Appendix. Canonical variational theory and the generalised free energy of activation

Conventions

Two different species react in an ideal gas. The reactants are in canonical equilibrium at temperature T, and β = 1/(k_B T). The nuclei move on one Born–Oppenheimer surface, with the centre-of-mass motion removed. Each atomic displacement is multiplied by (m_i/μ)^(1/2), where m_i is the atomic mass, so that all coordinates carry the same mass μ. In these coordinates the minimum-energy path (MEP) is the path of steepest descent from a first-order saddle point to reactants and products. Its signed arc length s is zero at the saddle and negative on the reactant side. The potential V_MEP(s) is measured from the separated reactants at their equilibrium geometries. A prime denotes a derivative with respect to s at fixed T.

Each s labels a generalised transition state: a dividing surface that cuts the path at right angles at s and separates reactants from products. Its partition function Q_GT(T,s) has its energy zero at V_MEP(s), so that any zero-point energy belongs to Q_GT. The partition function of a reactant pair per unit volume, relative translation included, is Φ_R(T). Rotational symmetry numbers are omitted from both, and a factor σ counts the equivalent reaction paths. Rate constants refer to number densities.

Problem 1. The flux through one surface

Let the nuclear motion be classical. Completing the square in the momentum p_s conjugate to s gives the reaction-path Hamiltonian the form

H = (p_s − A)²/(2M) + V_MEP(s) + H⊥(q,p;s).   (1)

Here (q,p) are the f remaining canonical pairs, overall rotation included. The effective mass M > 0 and the shift A contain the path curvature and the Coriolis couplings. Neither they nor H⊥ depend on p_s. Find the rate constant k_GT(T,s) obtained by counting every forward crossing of the surface at s as a reaction.

Solution. The velocity along the path is ds/dt = ∂H/∂p_s = u/M, with u = p_s − A. Forward crossings have u > 0. For one pair in a volume Ω, the probability of a forward crossing per unit time is

[1/(ΩΦ_R)] ∫ (dq dp/h^f) ∫₀^∞ (du/h) (u/M) exp(−βH).

The inner integral contains

∫₀^∞ (u/M) exp(−βu²/(2M)) du = k_B T,

from which A and M have dropped out. The remaining integral is the partition function of the surface,

Q_GT(T,s) = ∫ (dq dp/h^f) exp(−βH⊥).

With N₁ and N₂ reactant molecules there are N₁N₂ pairs. Dividing the number of crossings per unit volume and time by the product of the densities, N₁N₂/Ω², and including the σ equivalent paths gives

k_GT(T,s) = σ (k_B T/h) [Q_GT(T,s)/Φ_R] exp(−βV_MEP(s)).   (2)

Conventional transition-state theory is the choice s = 0, so k_TST(T) = k_GT(T,0).

Problem 2. The variational principle

The classical rate constant k_cl(T) counts the equilibrium flux of trajectories that come from separated reactants and end as separated products. Show that k_cl ≤ k_GT(T,s) for every s, and find the best bound within this family of surfaces.

Solution. Energy and phase-space volume are conserved along trajectories, the latter by Liouville's theorem. A narrow bundle of trajectories therefore carries the same equilibrium flux at each of its crossings. Let it cross the surface n₊ times forwards and n₋ times backwards. Equation (2) counts its flux n₊ times.

A reactive bundle starts on one side and ends on the other, so n₊ − n₋ = 1 and n₊ ≥ 1. It enters k_cl once. Any other bundle has n₊ ≥ 0 and does not enter k_cl. Thus no bundle contributes less to k_GT than to k_cl. Since k_cl does not depend on s, the best bound is the smallest one. This defines the rate constant of canonical variational theory (CVT):

k_CVT(T) = min over s of k_GT(T,s).   (3)

The family includes s = 0, and hence

k_cl ≤ k_CVT ≤ k_TST.   (4)

Problem 3. The generalised free energy of activation

Express (2) through a molar free energy. Find the condition obeyed by an optimal position s* inside the range of s, assuming that V_MEP and Q_GT are differentiable. Does s* depend on the standard state?

Solution. The ratio Q_GT/Φ_R is a volume, so a reference volume is needed before a logarithm can be taken. Choose a standard molar concentration c° and put K° = 1/(N_A c°). Define the generalised free energy of activation, with σ kept outside it, by

ΔG(T,s) = N_A {V_MEP(s) − k_B T ln[Q_GT(T,s)/(Φ_R K°)]}.   (5)

With R = N_A k_B, equation (2) becomes

k_GT(T,s) = σ (k_B T/h) K° exp(−ΔG(T,s)/RT).   (6)

The prefactor is independent of s, and the exponential decreases as ΔG increases. Minimising k_GT is therefore the same as maximising ΔG:

k_CVT(T) = σ (k_B T/h) K° exp(−ΔG(T,s*)/RT),  ΔG(T,s*) = max over s of ΔG(T,s).   (7)

The part of ΔG/N_A that varies with s is

W(T,s) = V_MEP(s) − k_B T ln Q_GT(T,s).

At an interior maximum W′ = 0, that is,

dV_MEP/ds = k_B T ∂ln Q_GT/∂s  at s = s*.   (8)

If (8) has several roots, (7) selects the one with the largest ΔG. Because V_MEP′(0) = 0, the saddle satisfies (8) precisely when Q_GT′(T,0) = 0. Otherwise a small displacement towards smaller Q_GT lowers the rate constant: Q_GT falls in first order, while V_MEP changes in second order.

Replacing c° by c₁° adds −RT ln(c₁°/c°) to ΔG at every s. This leaves s* unchanged, and the change of K° cancels it in (6).

Problem 4. Quantised vibrations

Let the generalised transition state be a nonlinear structure of N atoms with constant electronic degeneracy g. Treat it as a classical rigid rotor, with D(s) = I_a I_b I_c the product of its principal moments of inertia, and 3N − 7 separable harmonic modes transverse to the path. Their quanta are ε_m(s) = hcν_m(s) > 0, where ν_m is a wavenumber. Quantise the vibrations in Q_GT and Φ_R, keep the motion along s classical, and write out (8).

Solution. The bound on k_cl in (4) was derived for classical motion. With quantised vibrations, (3) is taken as the definition of k_CVT. The inequality k_CVT ≤ k_TST and the results of Problem 3 follow from that definition and carry over.

Each mode contributes the geometric series Σ_j exp(−β(j + ½)ε_m) = 1/[2 sinh(βε_m/2)], with j = 0, 1, 2, … The rotor contributes three Gaussian momentum integrals times the orientational volume 8π², divided by h³. Together,

Q_GT = g π^(1/2) (2k_B T/ħ²)^(3/2) D^(1/2) Π_m 1/[2 sinh(βε_m/2)].   (9)

The derivative of k_B T ln[2 sinh(βε_m/2)] with respect to ε_m is ½ coth(βε_m/2) = n_m + ½, where n_m = 1/[exp(βε_m) − 1] is the mean occupation. Condition (8) becomes

W′ = V_MEP′ + Σ_m (n_m + ½) ε_m′ − ½ k_B T D′/D = 0.   (10)

As T → 0 the occupations and the rotational term vanish, and (10) locates a stationary point of the vibrationally adiabatic ground-state potential V_MEP + ½ Σ_m ε_m. In this limit a mode acts through its absolute slope ε_m′. For βε_m → 0 the ratio of n_m + ½ to k_B T/ε_m tends to 1, and the mode acts through its relative slope ε_m′/ε_m, weighted by k_B T.

Problem 5. A local model with a unique optimum

On an interval |s| ≤ ℓ around the saddle, in which all ε_m stay positive, let

V_MEP = V‡ − ½ a s²,  ε_m(s) = ε_m(0) + λ_m s,  D(s) = D(0) exp(γs),   (11)

with constants a > 0, λ_m and γ. Restrict the search in (3) to this interval. Locate s* and bound the ratio Γ = k_CVT/k_TST.

Solution. By (10), the slope of W at the saddle is

b(T) = ½ Σ_m λ_m + Σ_m n_m(0) λ_m − ½ γ k_B T.   (12)

Its three terms come from zero-point energy, thermal vibration and rotation. Since dn_m/dε_m = −βn_m(n_m + 1), a second differentiation gives

W″ = −a − β Σ_m n_m(n_m + 1) λ_m² ≤ −a.

Thus W is strictly concave and has at most one stationary point. Suppose that |b|/a < ℓ. For b > 0, W′ is positive at s = 0 and is at most b − a(b/a) = 0 at s = b/a. For b < 0 the inequalities are reversed. The maximum is therefore unique, lies between 0 and b/a, and has the sign of b. For b = 0 it is at the saddle.

Integrating the inequality for W″ twice gives

W(T,s) − W(T,0) ≤ bs − ½ a s² ≤ b²/(2a).

Since Γ = exp{−β[W(T,s*) − W(T,0)]}, it follows that

exp(−βb²/(2a)) ≤ Γ ≤ 1.   (13)

Problem 6. A model of OH + H₂ → H₂O + H at the saddle

Find ΔG(T,0) and k_TST at 300 K and 1500 K, with c° = 1000 mol m⁻³, μ = 1 amu and atomic masses 1.008 amu for H and 15.999 amu for O. Either atom of H₂ can be transferred, so σ = 2. All the following molecular parameters are assumed, and the results are those of the model they define.

The reactants are classical rigid rotors and quantum harmonic oscillators. The bond lengths are 1.0 Å for OH and 0.75 Å for H₂, and the wavenumbers are 3700 cm⁻¹ and 4400 cm⁻¹. OH has two doubly degenerate electronic levels separated by ν_e = 150 cm⁻¹, with the energy zero at the lower one. H₂ has one nondegenerate electronic level.

Along the path, (11) holds with ℓ = 0.2 Å, V‡ = 0.25 eV, a = 5 eV Å⁻² and γ = −1 Å⁻¹. The assumed degeneracy is g = 2, and the assumed moments of inertia at the saddle are 1, 6 and 7 amu Å². The four atoms have five transverse modes, with λ_m = hc dν_m/ds and the following assumed wavenumbers and slopes:

Mode | Assumed ν_m(0) in cm⁻¹ | Assumed dν_m/ds in cm⁻¹ Å⁻¹
O–H stretch | 3700 | 0
H–H stretch | 2600 | −7000
First bend | 1100 | 1500
Second bend | 600 | 800
Torsion | 500 | 700

Solution. The reduced mass of the colliding pair is m_r = 1.80 amu. The moment of inertia I_i of each diatomic is its own reduced mass times its squared bond length: 0.948 amu Å² for OH and 0.283 amu Å² for H₂. Multiplying the translational, electronic, rotational and vibrational factors gives

Φ_R = (2πm_r k_B T/h²)^(3/2) [2 + 2 exp(−βhcν_e)] Π_i (2I_i k_B T/ħ²)/[2 sinh(βhcν_i/2)],   (14)

where i runs over OH and H₂. Equations (14), (9), (5) and (2) then yield:

Quantity | 300 K | 1500 K
Φ_R in cm⁻³ | 1.06 × 10¹⁸ | 2.18 × 10²⁷
Q_GT(T,0) | 1.65 × 10⁻⁶ | 1960
ΔG(T,0) in kJ mol⁻¹ | 41.52 | 117.92
k_TST in cm³ s⁻¹ | 1.23 × 10⁻¹⁵ | 8.13 × 10⁻¹²

Problem 7. The variational rate constants

For the same model, find s*, ΔG(T,s*) and k_CVT at both temperatures, and explain the direction in which the optimal surface moves.

Solution. First evaluate the terms of (12):

Quantity | 300 K | 1500 K
Zero-point term in eV Å⁻¹ | −0.248 | −0.248
Thermal vibrational term in eV Å⁻¹ | 0.0155 | 0.290
Rotational term in eV Å⁻¹ | 0.0129 | 0.0646
Sum b in eV Å⁻¹ | −0.219 | 0.106
b/a in Å | −0.0439 | 0.0213

At both temperatures |b|/a < ℓ, so (10) has a single root, bracketed by 0 and b/a. Solving for it numerically and using (5) and (7) gives:

Quantity | 300 K | 1500 K
s* in Å | −0.0433 | 0.0169
Each side of (8) in eV Å⁻¹ | 0.216 | −0.0846
ΔG(T,s*) in kJ mol⁻¹ | 41.98 | 118.01
ΔG(T,s*) − ΔG(T,0) in kJ mol⁻¹ | 0.459 | 0.0869
Γ | 0.8320 | 0.9931
Lower bound in (13) | 0.8300 | 0.9913
k_CVT in cm³ s⁻¹ | 1.02 × 10⁻¹⁵ | 8.07 × 10⁻¹²

At 300 K the zero-point term decides the sign of b. The H–H stretch softens along the path faster than the bends and the torsion together stiffen, so the maximum of ΔG lies on the reactant side. Moving there from the saddle lowers the potential and multiplies the Boltzmann factor in (2) by 1.20. It also multiplies Q_GT by 0.694, and the product of the two factors is Γ.

At 1500 K the thermal occupation of the three stiffening modes, together with the decrease of D along the path, outweighs the zero-point term. The maximum then lies on the product side. Between the two temperatures b passes through zero, at 1083 K, where s* = 0 and the variational and conventional rate constants coincide.

The position s of the dividing surface is varied in the figure, which shows ΔG(T,s) − ΔG(T,0) for the model at the fixed temperatures 300, 1083 and 1500 K. As T rises, the single maximum moves from s* = −0.0433 Å through the saddle to s* = 0.0169 Å. Its height, 0.459 kJ mol⁻¹ at 300 K and only 0.0869 kJ mol⁻¹ at 1500 K, equals −RT ln Γ.

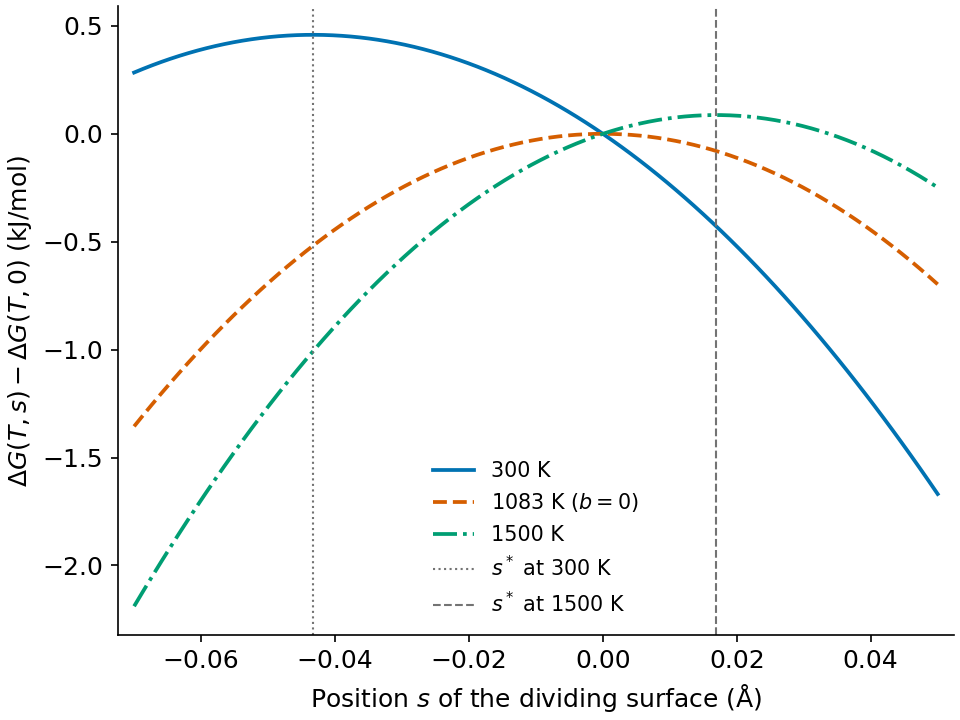

Maximising the generalised free energy of activation thus lowers the model's rate constant for OH + H₂ → H₂O + H by 17 % at 300 K and by 0.69 % at 1500 K, to 1.02 × 10⁻¹⁵ and 8.07 × 10⁻¹² cm³ s⁻¹ respectively.